\section{Pressure dependence of the consolute temperature}

\subsection*{Conventions}

A binary phase has the molar Gibbs energy $G(x,T,P)$, where $x$ is the mole fraction of the second component, $0<x<1$ and $T>0$. A subscript $x$ denotes a partial derivative with respect to $x$ at constant $T$ and $P$. The molar entropy, volume and enthalpy are $S=-(\partial G/\partial T)_{P,x}$, $V=(\partial G/\partial P)_{T,x}$ and $H=G+TS$. The function $G$ has as many continuous derivatives as each step uses. The pressure is hydrostatic, and interface energy and coherency stress are left out. Demixing means separation into two compositions of this same phase; competing phases are excluded.

\subsection*{Problem 1: conditions at a consolute point}

At fixed $T$ and $P$, find when a uniform solution resists a small split in composition. Then state the conditions that hold at a consolute point.

\paragraph{Solution.}
Divide one mole of composition $x$ into two equal parts of compositions $x+\delta$ and $x-\delta$. The mean composition is unchanged, and the Gibbs energy changes by
\begin{equation}
\Delta G=\frac{G(x+\delta)+G(x-\delta)}{2}-G(x)
=\frac12 G_{xx}\,\delta^2+O(\delta^4).
\label{eq:split}
\end{equation}
The split raises $G$ if $G_{xx}>0$ and lowers it if $G_{xx}<0$. The spinodal is the locus $G_{xx}=0$.

Define the consolute point $(x_c,T_c)$ at pressure $P$ as follows: at $T_c$ the curvature $G_{xx}$ is zero at $x_c$ and positive at every other composition. Then $x_c$ is an interior minimum of $G_{xx}$, so that
\begin{equation}
G_{xx}=0,\qquad G_{xxx}=0,\qquad G_{xxxx}>0 .
\label{eq:crit}
\end{equation}
The minimum by itself gives $G_{xxxx}\ge 0$; the strict inequality is a premise from here on.

At $T_c$ the slope $G_x$ increases strictly with $x$, so $G$ is strictly convex. A chord between two different compositions then lies above the curve, and every split into two compositions raises $G$. The solution at $T_c$ is therefore stable against large splits as well as small ones.

\subsection*{Problem 2: upper and lower points}

At constant pressure, find on which side of $T_c$ the spinodal lies. Take $S_{xx}\neq0$ at the consolute point.

\paragraph{Solution.}
Let $\xi=x-x_c$ and $\theta=T-T_c$. Since $\partial G_{xx}/\partial T=-S_{xx}$, the conditions (\ref{eq:crit}) leave
\begin{equation}
G_{xx}=\frac12 G_{xxxx}\,\xi^2-S_{xx}\,\theta+\dots ,
\label{eq:local}
\end{equation}
with the coefficients taken at the consolute point. On the spinodal $\xi^2$ is of the order of $\theta$, so the omitted terms, such as $\xi\theta$ and $\xi^3$, are of higher order. To leading order the spinodal is
\begin{equation}
\xi^2=\frac{2S_{xx}}{G_{xxxx}}\,(T-T_c).
\label{eq:spin}
\end{equation}
The left side is positive on both branches. If $S_{xx}<0$, the branches exist for $T<T_c$, and the point is an upper consolute point. If $S_{xx}>0$, they exist for $T>T_c$, and the point is a lower one.

The enthalpy carries the same sign. From $G=H-TS$ and $G_{xx}=0$ it follows that
\begin{equation}
H_{xx}=T_cS_{xx}.
\label{eq:hs}
\end{equation}

\subsection*{Problem 3: slope of the critical line}

Let the pressure vary. Find $dT_c/dP$ and the drift $dx_c/dP$, and give the sign of the former for both kinds of point.

\paragraph{Solution.}
The two equations $G_{xx}=0$ and $G_{xxx}=0$ determine $x_c$ and $T_c$ at each $P$. Their Jacobian determinant with respect to $(x,T)$ is
\begin{equation}
G_{xxx}\,(-S_{xxx})-(-S_{xx})\,G_{xxxx}=S_{xx}G_{xxxx}\neq0 ,
\label{eq:jac}
\end{equation}
so the implicit function theorem gives a smooth line $x_c(P),T_c(P)$ near the starting point. Differentiate the first equation along this line:
\begin{equation}
G_{xxx}\frac{dx_c}{dP}-S_{xx}\frac{dT_c}{dP}+V_{xx}=0 .
\label{eq:total}
\end{equation}
The first term vanishes because $G_{xxx}=0$. With (\ref{eq:hs}) the slope becomes
\begin{equation}
\frac{dT_c}{dP}=\frac{V_{xx}}{S_{xx}}=\frac{T_cV_{xx}}{H_{xx}} .
\label{eq:main}
\end{equation}
All derivatives are taken at $(x_c,T_c,P)$. The second equation, treated in the same way, gives the drift
\begin{equation}
\frac{dx_c}{dP}=\frac{1}{G_{xxxx}}\left(S_{xxx}\frac{dT_c}{dP}-V_{xxx}\right).
\label{eq:drift}
\end{equation}

Write $V=(1-x)V_1+xV_2+V^E$, where $V_1$ and $V_2$ are the molar volumes of the pure components in this phase and $V^E$ is the excess volume. The first two terms are linear in $x$, hence $V_{xx}=V^E_{xx}$. If the excess volume is concave at $x_c$, that is $V^E_{xx}<0$, an upper point rises with pressure and a lower point falls. If it is convex there, both signs reverse.

\subsection*{Problem 4: a symmetric solution}

Let the mixing part of the Gibbs energy be
\begin{equation}
G^M=RT\left[x\ln x+(1-x)\ln(1-x)\right]+(h-sT+vP)\,x(1-x),
\label{eq:sym}
\end{equation}
with constants $h$, $s$ and $v$. The excess volume is $v\,x(1-x)$ and the excess entropy is $s\,x(1-x)$. Find $T_c(P)$ and its slope, and separate upper from lower points.

\paragraph{Solution.}
The pure-component terms are linear in $x$ and do not enter. Two and three differentiations give
\begin{equation}
G_{xx}=\frac{RT}{x(1-x)}-2(h-sT+vP),\qquad
G_{xxx}=\frac{RT(2x-1)}{x^2(1-x)^2}.
\label{eq:symd}
\end{equation}
The second expression vanishes at $x_c=1/2$. Setting the first to zero there yields
\begin{equation}
T_c=\frac{h+vP}{2R+s},\qquad \frac{dT_c}{dP}=\frac{v}{2R+s},
\label{eq:symt}
\end{equation}
provided that $2R+s\neq0$ and $T_c>0$. At $T_c$ the curvature equals $RT_c\{1/[x(1-x)]-4\}$, which is positive for $x\neq1/2$, as the definition requires.

The general formula agrees: $V_{xx}=-2v$ and $S_{xx}=-(4R+2s)$ at $x=1/2$, and their ratio is $v/(2R+s)$. The sign of $S_{xx}$ gives two cases.

\begin{itemize}
\item For $s>-2R$ and $h+vP>0$ the point is an upper one. The regular solution has $s=0$, and then
\begin{equation}
T_c=\frac{h+vP}{2R},\qquad \frac{dT_c}{dP}=\frac{v}{2R}.
\label{eq:reg}
\end{equation}
\item For $s<-2R$ and $h+vP<0$ the point is a lower one. With $s=-3R$, for instance, the slope is $-v/R$.
\end{itemize}
A positive $v$ thus raises the upper point and depresses the lower one. In both cases the range of temperatures with a miscibility gap grows.

\subsection*{Problem 5: an asymmetric solution}

Let $z=1-2x$, and replace the excess term in (\ref{eq:sym}) by
\begin{equation}
G^E=x(1-x)(A+Bz),\qquad A=a+vP,\quad B=b+uP,
\label{eq:asym}
\end{equation}
with constants $a$, $b$, $v$, $u$ and with $A>0$, $B>0$. Find the consolute point and its slope. Then decide whether a positive excess volume at all compositions suffices to make an upper point rise.

\paragraph{Solution.}
Use $x(1-x)=(1-z^2)/4$ and $d/dx=-2\,d/dz$. Then $G^E_{xx}=-2(A+3Bz)$, and the full curvature can be written as
\begin{equation}
G_{xx}=\frac{4R}{1-z^2}\left[T-T_s(z)\right],\qquad
T_s(z)=\frac{(1-z^2)(A+3Bz)}{2R}.
\label{eq:ts}
\end{equation}
Here $T_s$ is the spinodal temperature where it is positive. The consolute temperature is its maximum over $-1<z<1$, since $G_{xx}>0$ at all compositions above that maximum. With $r=A/(3B)$, the condition $dT_s/dz=0$ reads $3z^2+2rz-1=0$, and its positive root is
\begin{equation}
z_c=\frac{\sqrt{r^2+3}-r}{3},\qquad x_c=\frac{1-z_c}{2}.
\label{eq:zc}
\end{equation}
The derivative $dT_s/dz$ is positive between the two roots and negative outside them. Hence $T_s$ falls from zero at $z=-1$ if the negative root lies inside the interval, then rises to $z_c$ and falls back to zero at $z=1$. The point $z_c$ is therefore the maximum, and $T_c=T_s(z_c)$ is an upper consolute temperature.

Since $\partial T_s/\partial z=0$ at $z_c$, the slope needs just the explicit pressure derivative:
\begin{equation}
\frac{dT_c}{dP}=\frac{(1-z_c^2)(v+3uz_c)}{2R}.
\label{eq:asl}
\end{equation}
This is the ratio of $V_{xx}=-2(v+3uz_c)$ to $S_{xx}=-4R/(1-z_c^2)$, in accord with (\ref{eq:main}).

Now take $u=-v$ with $v>0$. The excess volume is $x(1-x)v(1-z)=2v\,x^2(1-x)$, which is positive for all $0<x<1$. Consider a pressure at which $A=B$, so that $r=1/3$ and $z_c=$ 0.477. Because this $z_c$ exceeds $1/3$, the factor $1-3z_c$ is negative, and the slope is $-$0.333 times $v/(2R)$. The upper point falls although $V^E$ is positive everywhere. The curvature of the excess volume at $x_c$ sets the sign; for the symmetric form $v\,x(1-x)$ this curvature is $-2v$, and the sign of $V^E$ then suffices.

\subsection*{Problem 6: a compressible excess volume}

Let $B=b>0$ be constant. Let the molar volume at every composition shrink with pressure by the same factor $e^{-P/K}$, where $K$ is a constant isothermal bulk modulus. The excess volume is $v\,e^{-P/K}x(1-x)$, with $v>0$ independent of temperature. Find $T_c(P)$.

\paragraph{Solution.}
Integration of $V^E=\partial G^E/\partial P$ from zero pressure gives
\begin{equation}
A(P)=a+\int_0^P v\,e^{-p/K}\,dp
=a+vK\left(1-e^{-P/K}\right).
\label{eq:ap}
\end{equation}
With $a>0$, the result of Problem 5 applies with this $A$:
\begin{equation}
T_c(P)=\frac{(1-z_c^2)\left[A(P)+3bz_c\right]}{2R},\qquad
\frac{dT_c}{dP}=\frac{v\,e^{-P/K}(1-z_c^2)}{2R},
\label{eq:tcp}
\end{equation}
where $z_c$ follows from (\ref{eq:zc}) with $r=A(P)/(3b)$. The slope is positive, so $T_c$ rises. Since $r$ grows with pressure and $z_c=1/(r+\sqrt{r^2+3})$, the critical composition moves towards $1/2$.

For $P>0$ the inequality $1-e^{-P/K}<P/K$ makes $A(P)$ smaller than $a+vP$. As $T_c$ increases with $A$, compression of the excess volume reduces the rise.

\subsection*{Problem 7: an fcc Al--Zn metal line under pressure}

A metal line consists of an fcc Al--Zn solid solution, with $x$ the mole fraction of Zn. It is treated as a model system with the Gibbs energy of Problem 6. The assumed parameters are $a=$ 10~kJ/mol, $b=$ 1~kJ/mol and $v=$ 0.2~cm$^3$/mol. The modulus $K$ is assumed to equal that of fcc Al at room temperature, for all compositions, temperatures and pressures considered. The compiled elastic constants of Al are $C_{11}=$ 106.75~GPa and $C_{12}=$ 60.41~GPa (room temperature; listed by D.~N.~Blaschke). Find the consolute point up to 3~GPa, and decide whether pressure can demix a line held at 630~K.

\paragraph{Solution.}
For a cubic crystal
\begin{equation}
K=\frac{C_{11}+2C_{12}}{3},
\label{eq:k}
\end{equation}
which gives 75.9~GPa. At zero pressure $r=$ 3.33 and $z_c=$ 0.141. Equations (\ref{eq:zc}) and (\ref{eq:tcp}) then give the following values for the model.

\begin{center}
\begin{tabular}{cccc}
\hline
$P$ (GPa) & $T_c$ (K) & $x_c$ & $dT_c/dP$ (K/GPa)\\
\hline
0 & 614.3 & 0.4295 & 11.8\\
1 & 626.1 & 0.4307 & 11.6\\
2 & 637.6 & 0.4319 & 11.5\\
3 & 649.0 & 0.4330 & 11.4\\
\hline
\end{tabular}
\end{center}

The enthalpy form provides a check at zero pressure. There $H_{xx}=-2(a+3bz_c)$ and $V_{xx}=-2v$, so $T_cV_{xx}/H_{xx}=T_cv/(a+3bz_c)$, which is 11.8~K/GPa, equal to the first slope in the table. The symmetric expression $v/(2R)$ would give 12.0~K/GPa; the asymmetry lowers it by the factor $1-z_c^2$.

Between zero pressure and 3~GPa the consolute temperature rises by 34.7~K. With an incompressible excess volume, $A=a+vP$, the rise would be 35.4~K.

At zero pressure 630~K lies above $T_c$, so by (\ref{eq:ts}) the curvature $G_{xx}$ is positive at all compositions and the line stays a single solution. At 3~GPa the same temperature lies below $T_c$. A line with $x=$ 0.4330, the critical composition at that pressure, then has $G_{xx}<0$ and is unstable to demixing. The consolute temperature passes 630~K between 1 and 2~GPa. In this model, pressure applied at constant temperature therefore carries the line from a single solution into the miscibility gap.

The top of the spinodal lies below the line temperature of 630 K at zero pressure and above it at 3 GPa. The curves give $T_s$ from (\ref{eq:ts}) against the mole fraction of Zn at these two pressures, with $a$, $b$, $v$ and $K$ held at the values above. Where the upper curve exceeds 630 K, a uniform solution at that temperature and 3 GPa is unstable to demixing.

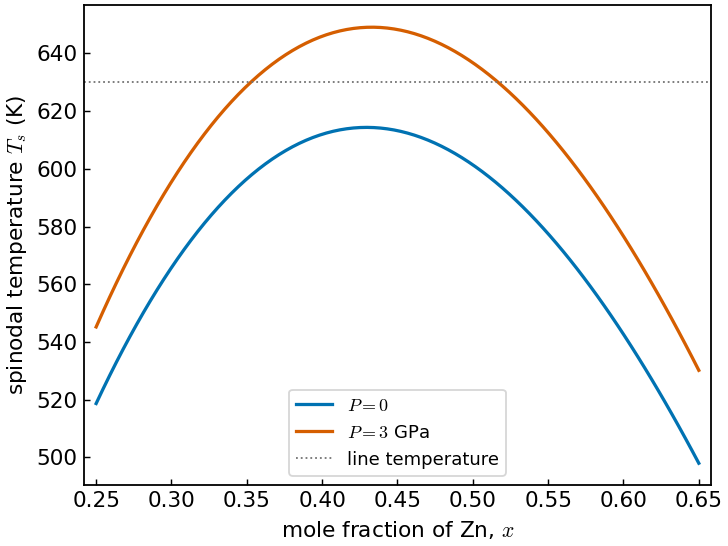

